\section*{Gain and delay in a stabilised negative-capacitance stack}

\subsection*{Claim and conventions}

I take a ferroelectric layer of thickness $t_F$ in series with a linear dielectric of capacitance per area $C_D$. An ideal source holds the voltage $V$ across the pair. All capacitances below are per area. $Q$ is the free charge per area on the positive electrode, and $P$, $D$ and the field $E_F$ in the ferroelectric count as positive when they point away from that electrode.

The premises of the model are these.
\begin{itemize}
\item The polarisation is uniform, so one number $P$ describes the ferroelectric.
\item No charge leaks through the layers and none sits at their interface, so $D=Q$ in both.
\item In the ferroelectric $D=P$; the term $\varepsilon_0E_F$ is dropped. I restore it near the end.
\item $P$ follows viscous Landau dynamics with a constant resistivity $r$ and an energy density $U(P)$:
\begin{equation}
r\,\frac{dP}{dt}=E_F-U'(P).
\label{eq:lk}
\end{equation}
\end{itemize}

At an operating point $P_0$ I write $\kappa=-U''(P_0)$. The ferroelectric then has the differential capacitance $C_F=-1/(\kappa t_F)$, which is negative for $\kappa>0$. The series capacitance is
\begin{equation}
\frac{1}{C_{tot}}=\frac{1}{C_D}+\frac{1}{C_F}=\frac{1}{C_D}-\kappa t_F .
\label{eq:ctot}
\end{equation}
Stabilised means $C_{tot}>0$, that is $\kappa t_FC_D<1$. The capacitance gain is $G=C_{tot}/C_D$. It is also the static voltage gain at the dielectric, because $\delta V_D=\delta Q/C_D=(C_{tot}/C_D)\,\delta V$.

The claim is that small charge signals relax with the time $\tau$, where
\begin{equation}
\tau=r\,t_F\,C_{tot},\qquad \frac{G}{\tau}=\frac{1}{r\,t_F\,C_D}.
\label{eq:claim}
\end{equation}
At fixed $r$, $t_F$ and $C_D$ the ratio does not depend on $\kappa$, hence not on how closely $|C_F|$ matches $C_D$.

\subsection*{Route 1: linearised equation of motion}

The voltages across the two layers add up to the source voltage. With $Q=P$ and \eqref{eq:lk},
\begin{equation}
V=t_FE_F+\frac{P}{C_D}
 =t_FU'(P)+\frac{P}{C_D}+r\,t_F\frac{dP}{dt}.
\label{eq:loop}
\end{equation}
The operating point satisfies $V_0=t_FU'(P_0)+P_0/C_D$. I set $V=V_0+\delta V$ and $P=P_0+q$, subtract the static equation and keep first order in $q$:
\begin{equation}
\delta V=\left(\frac{1}{C_D}-\kappa t_F\right)q+r\,t_F\frac{dq}{dt}
=\frac{q}{C_{tot}}+r\,t_F\frac{dq}{dt}.
\label{eq:lin}
\end{equation}
This is the equation of a capacitance $C_{tot}$ in series with a resistance times area $r\,t_F$. For a voltage step $\delta V$ at $t=0$ with $q(0)=0$ the solution is
\begin{equation}
q(t)=C_{tot}\,\delta V\left(1-e^{-t/\tau}\right),\qquad \tau=r\,t_F\,C_{tot}.
\label{eq:step}
\end{equation}
Division of $G=C_{tot}/C_D$ by $\tau$ cancels $C_{tot}$ and gives \eqref{eq:claim}.

The cancellation can be read from the first instant of the response. At $t=0$ the charge has not moved, so neither capacitance opposes the step, and
\begin{equation}
\left.\frac{dq}{dt}\right|_{0}=\frac{\delta V}{r\,t_F}.
\label{eq:slope}
\end{equation}
Two stacks that differ in $\kappa$ alone start with the same current. The one with the larger final charge needs a proportionally longer time.

A series resistance $R_s$ in the leads of a capacitor of area $A$ adds $AR_s\,dq/dt$ to the right side of \eqref{eq:lin}. It replaces $r\,t_F$ by $r\,t_F+AR_s$ throughout, and the ratio becomes $1/[(r\,t_F+AR_s)C_D]$. This is again independent of $\kappa$.

\subsection*{Route 2: thermal charge fluctuations}

Now I solve no relaxation equation. I obtain the gain from the size of the equilibrium fluctuations and the time from how fast they wander.

Let the capacitor have area $A$ and temperature $T$, and let $X=A(P-P_0)$ be the departure of its total charge from the operating point. With the source at $V_0$, the energy of stack and source is
\begin{equation}
W=A\left[t_FU(P)+\frac{P^2}{2C_D}-V_0P\right],\qquad
\left.\frac{d^2W}{dX^2}\right|_{X=0}=\frac{1}{A\,C_{tot}}.
\label{eq:W}
\end{equation}
The curvature is positive in a stabilised stack. In the harmonic approximation the Gibbs distribution $e^{-W/k_BT}$ is Gaussian with
\begin{equation}
\langle X^2\rangle=k_BT\,A\,C_{tot}.
\label{eq:var}
\end{equation}

\textbf{Gain.} A small extra voltage $\delta V$ multiplies the Gibbs weight by $e^{X\delta V/k_BT}$. This shifts the mean of the Gaussian by $\langle X^2\rangle\,\delta V/k_BT$, so the total capacitance is $\langle X^2\rangle/k_BT$. The dielectric capacitor by itself, of the same area and temperature, has the variance $k_BT\,A\,C_D$. Therefore
\begin{equation}
G=\frac{\langle X^2\rangle}{k_BT\,A\,C_D}:
\label{eq:Gvar}
\end{equation}
the gain is a ratio of two charge variances.

\textbf{Short times.} The viscous term in \eqref{eq:lk} acts as a resistor $R_v=r\,t_F/A$. By Nyquist's theorem in its classical form, a resistor in equilibrium at $T$ carries a noise voltage $u$ with
\begin{equation}
\langle u(t)u(t')\rangle=2k_BT\,R_v\,\delta(t-t').
\label{eq:nyq}
\end{equation}
In a short time $t$ this noise moves the charge by $\int u\,dt/R_v$, whose mean square is $2k_BT\,t/R_v$. The restoring voltage has a finite mean square, so its contribution to the displacement has a root mean square of order $t$. The noise contributes order $t^{1/2}$. By the Cauchy--Schwarz inequality the cross term is at most of order $t^{3/2}$, and
\begin{equation}
\langle[X(t)-X(0)]^2\rangle=\frac{2k_BT}{R_v}\,t+O(t^{3/2}).
\label{eq:diff}
\end{equation}
With the correlation function $c(t)=\langle X(0)X(t)\rangle$ the left side equals $2[c(0)-c(t)]$ in the stationary state. Hence
\begin{equation}
c'(0^+)=-\frac{k_BT}{R_v}=-\frac{k_BT\,A}{r\,t_F}.
\label{eq:cprime}
\end{equation}
The capacitances are absent here.

\textbf{All times.} For a stationary Gaussian process the mean of $X(t)$ at given $X(0)$ is $[c(t)/c(0)]\,X(0)$. If the process is also Markovian, the mean after $t+s$ follows from two successive steps, so
\begin{equation}
\frac{c(t+s)}{c(0)}=\frac{c(t)}{c(0)}\,\frac{c(s)}{c(0)}.
\label{eq:doob}
\end{equation}
A continuous, decaying solution is $c(t)=c(0)e^{-t/\tau}$. Its initial slope fixes the time:
\begin{equation}
\tau=-\frac{c(0)}{c'(0^+)}=\frac{k_BT\,A\,C_{tot}}{k_BT\,A/(r\,t_F)}=r\,t_F\,C_{tot}.
\label{eq:tau2}
\end{equation}

This is also the relaxation time of a prepared signal. I hold the source at $V_0+\delta V$ until equilibrium is reached and return it to $V_0$ at $t=0$. The mean charge departure is then $A\,C_{tot}\,\delta V$. From there on every member of the ensemble obeys the transition law at $V_0$, so the mean is multiplied by $c(t)/c(0)=e^{-t/\tau}$.

\textbf{Ratio.} In \eqref{eq:Gvar} and \eqref{eq:tau2} both $G$ and $\tau$ are proportional to the variance $\langle X^2\rangle=c(0)$. It drops out:
\begin{equation}
\frac{G}{\tau}=\frac{-c'(0^+)}{k_BT\,A\,C_D}=\frac{1}{r\,t_F\,C_D}.
\label{eq:ratio2}
\end{equation}
Matching through $\kappa$ enlarges the charge fluctuations and leaves their initial rate of wandering unchanged.

I can check that the noise strength \eqref{eq:nyq} and the Gibbs variance \eqref{eq:var} agree. A noise component of angular frequency $\omega$ drives the resistor in series with the capacitance $A\,C_{tot}$, and the sum over frequencies is
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,
\frac{2k_BT\,R_v}{(A\,C_{tot})^{-2}+R_v^2\omega^2}=k_BT\,A\,C_{tot}.
\label{eq:spec}
\end{equation}

\subsection*{What each route assumes}

Both routes need the premises listed at the start and $C_{tot}>0$.

Route 1 needs in addition that $U$ is smooth at $P_0$ and that $q$ is small enough for the linear term of $U'$ to suffice. It makes no statement about temperature or noise.

Route 2 needs in addition thermal equilibrium at one temperature for the whole stack, classical noise, and fluctuations small enough for a harmonic $W$. It also needs the Markov property: the present charge alone determines the statistics of the later charge. Inertia of the polarisation or a hidden slow variable would break that premise. In return, the exponential law comes from statistics, and the time comes from a variance and a diffusion rate.

The routes share the viscous element. Route 1 uses it as a drag on a driven charge, route 2 as a source of noise.

\subsection*{Which knob does the matching}

The ratio in \eqref{eq:claim} contains $t_F$ and $C_D$. It stays constant when matching is tuned through $\kappa$, and it changes when matching is tuned through a thickness. From \eqref{eq:ctot},
\begin{equation}
G=\frac{1}{1-\kappa t_FC_D},\qquad
G-1=\kappa t_FC_D\,G,\qquad
\frac{G-1}{\tau}=\frac{\kappa}{r}.
\label{eq:thick}
\end{equation}
When I vary $t_F$ or $C_D$ at fixed $\kappa$ and $r$, it is the excess gain $G-1$ that is proportional to the delay. Both statements follow from the same $\tau$.

\subsection*{A pulsed capacitor with HfZrO$_4$ on Al$_2$O$_3$}

I represent the HfZrO$_4$ layer by a model ferroelectric with $t_F=$ 10 nm. Its resistivity is assumed to be $r=$ 10 $\Omega\,$m, and its energy density is
\begin{equation}
U(P)=-\frac{\kappa}{2}P^2+\frac{b}{4}P^4,
\label{eq:U}
\end{equation}
with three assumed values of $\kappa$, namely an assumed 10⁹, an assumed 1.4 × 10⁹ and an assumed 1.8 × 10⁹ V$\,$m/C, and an assumed $b=$ 3 × 10¹⁰ V$\,$m$^5$/C$^3$. The operating point is $V_0=0$, $P_0=0$. The Al$_2$O$_3$ layer is 2 nm thick. I model it as corundum with the $c$ axis along the field and give it the bulk static dielectric constant 11.614 (compiled value, Stokey 2021). The results are those of this model.

The dielectric has $C_D=$ 0.0514 F/m$^2$. Stability requires $\kappa$ below $1/(t_FC_D)=$ 1.94 × 10⁹ V$\,$m/C, which all three values satisfy. The delay per unit gain is
\begin{equation}
\tau_1=\frac{\tau}{G}=r\,t_F\,C_D ,
\label{eq:tau1}
\end{equation}
here 5.14 ns. It equals the relaxation time of a stack with $\kappa=0$, for which $G=1$.

For a rectangular pulse of length $t_p$, \eqref{eq:step} gives the charge at its end. Divided by $C_D\,\delta V$, this is the gain reached within the pulse:
\begin{equation}
g(t_p)=G\left(1-e^{-t_p/(\tau_1G)}\right).
\label{eq:g}
\end{equation}
The table uses $t_p=$ 20 ns.

\begin{center}
\begin{tabular}{llll}
$\kappa$ (V$\,$m/C) & $G$ & $\tau$ (ns) & $g(t_p)$\\
\hline
10⁹ & 2.06 & 10.6 & 1.75\\
1.4 × 10⁹ & 3.57 & 18.4 & 2.37\\
1.8 × 10⁹ & 13.4 & 69.0 & 3.38
\end{tabular}
\end{center}

With $x=t_p/(\tau_1G)$ the slope is $dg/dG=1-(1+x)e^{-x}$, which is positive because $e^x>1+x$ for $x>0$. Better matching therefore raises the pulsed gain at fixed $\tau_1$. But $1-e^{-x}<x$, so
\begin{equation}
g(t_p)<\frac{t_p}{\tau_1}=\frac{t_p}{r\,t_F\,C_D},
\label{eq:bound}
\end{equation}
and the right side is the limit of $g$ for $G\to\infty$. In this model it is 3.89. Matching alone cannot lift the pulsed gain past that number; a longer pulse or a smaller $r\,t_F\,C_D$ raises the limit.

The gain curves of all three stacks leave the origin along the same straight line $t_p/\tau_1$, and the better matched the stack, the longer its curve stays close to that line. Plotted is $g(t_p)$ from \eqref{eq:g} against the pulse length for the three values of $\kappa$, with $t_F=$ 10 nm, $r=$ 10 $\Omega\,$m and $C_D=$ 0.0514 F/m$^2$ held fixed. The vertical line marks the pulse length used in the table, 20 ns.

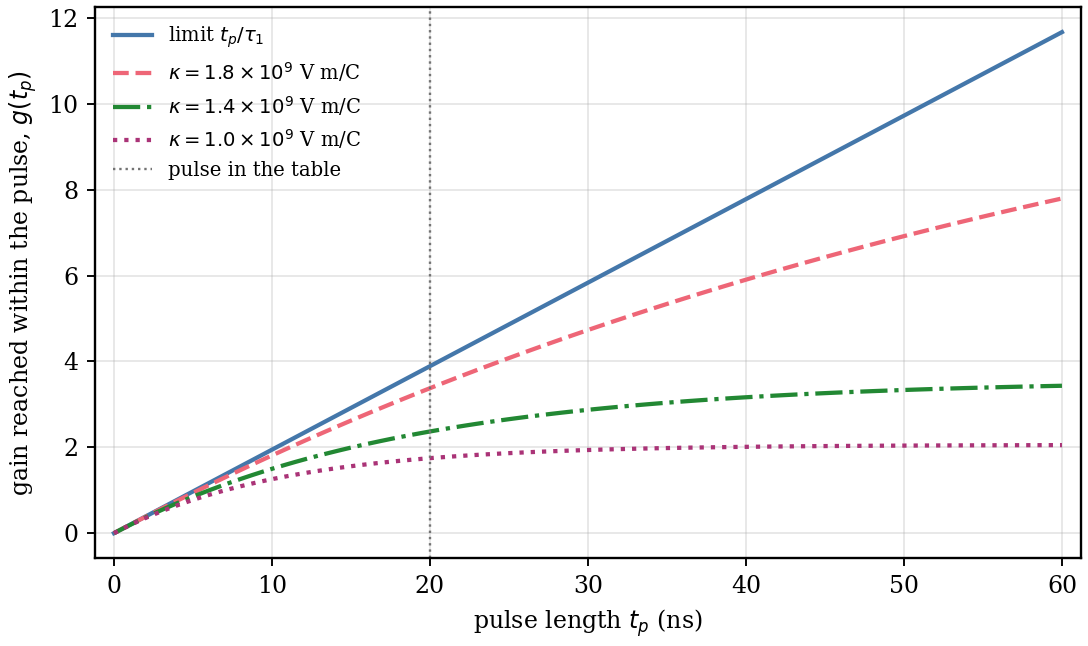

\subsection*{How small is a small signal}

For the energy \eqref{eq:U} a charge $P$ raises $U''$ by $3bP^2$. During a step $\delta V$ from $P=0$ the charge stays below $C_{tot}\delta V$, since $b>0$ stiffens the layer. The relative change of $1/C_{tot}$ is thus at most
\begin{equation}
\eta=3b\,t_F\,C_{tot}\,(C_{tot}\,\delta V)^2=3b\,t_F\,C_D^3\,G^3\,\delta V^2 .
\label{eq:eta}
\end{equation}
At fixed $\eta$, $t_F$ and $C_D$ the permitted step shrinks as $G^{-3/2}$. For the best matched stack and $\delta V=$ 5 mV I find $\eta=$ 0.00739.

The unlinearised equation offers a direct test. With $V=0$ and a start at $P=s=C_{tot}\delta V$, the time for the charge to fall to $s/e$ is
\begin{equation}
t_e=r\,t_F\int_{1/e}^{1}\frac{dx}{x\left(1/C_{tot}+b\,t_F\,s^2x^2\right)} .
\label{eq:te}
\end{equation}
For the same stack this is 68.94 ns, against $\tau=$ 69.01 ns.

Route 2 needs the same smallness for thermal charges. Replacing $(C_{tot}\delta V)^2$ in \eqref{eq:eta} by the variance $k_BT\,C_{tot}/A$ of $P$ gives 1.78 × 10⁻⁶ at 300 K and $A=$ 1 $\mu$m$^2$.

\subsection*{Restoring the vacuum term}

Finally I keep $D=P+\varepsilon_0E_F$ and linearise about $P_0$, with $p=P-P_0$ and $e_F$ the change of $E_F$:
\begin{equation}
e_F=-\kappa p+r\frac{dp}{dt},\qquad
\delta V=t_Fe_F+\frac{p+\varepsilon_0e_F}{C_D}.
\label{eq:vac}
\end{equation}
Collecting the terms in $p$ and $dp/dt$ gives the relaxation time of the polarisation,
\begin{equation}
\tau=\frac{r\,(t_F+\varepsilon_0/C_D)}{(1-\varepsilon_0\kappa)/C_D-\kappa t_F},
\label{eq:tauvac}
\end{equation}
provided the denominator is positive. The static charge is $(1-\varepsilon_0\kappa)p$, so
\begin{equation}
G=\frac{1-\varepsilon_0\kappa}{1-\varepsilon_0\kappa-\kappa t_FC_D},\qquad
\frac{G}{\tau}=\frac{1-\varepsilon_0\kappa}{r\,(t_FC_D+\varepsilon_0)} .
\label{eq:ratiovac}
\end{equation}
Independence of $\kappa$ thus rests on $D=P$; the vacuum term brings back a factor $1-\varepsilon_0\kappa$.

For the best matched stack, $G$ moves from 13.4 to 16.8 and $\tau$ from 69.0 ns to 89.3 ns. Their ratio is multiplied by 0.967. For the least matched stack the factor is 0.974. Close to matching, $G$ and $\tau$ each respond strongly to the small term because both contain the same small denominator. The denominator cancels in $G/\tau$, and for the best matched stack the ratio keeps its value more closely than either quantity does.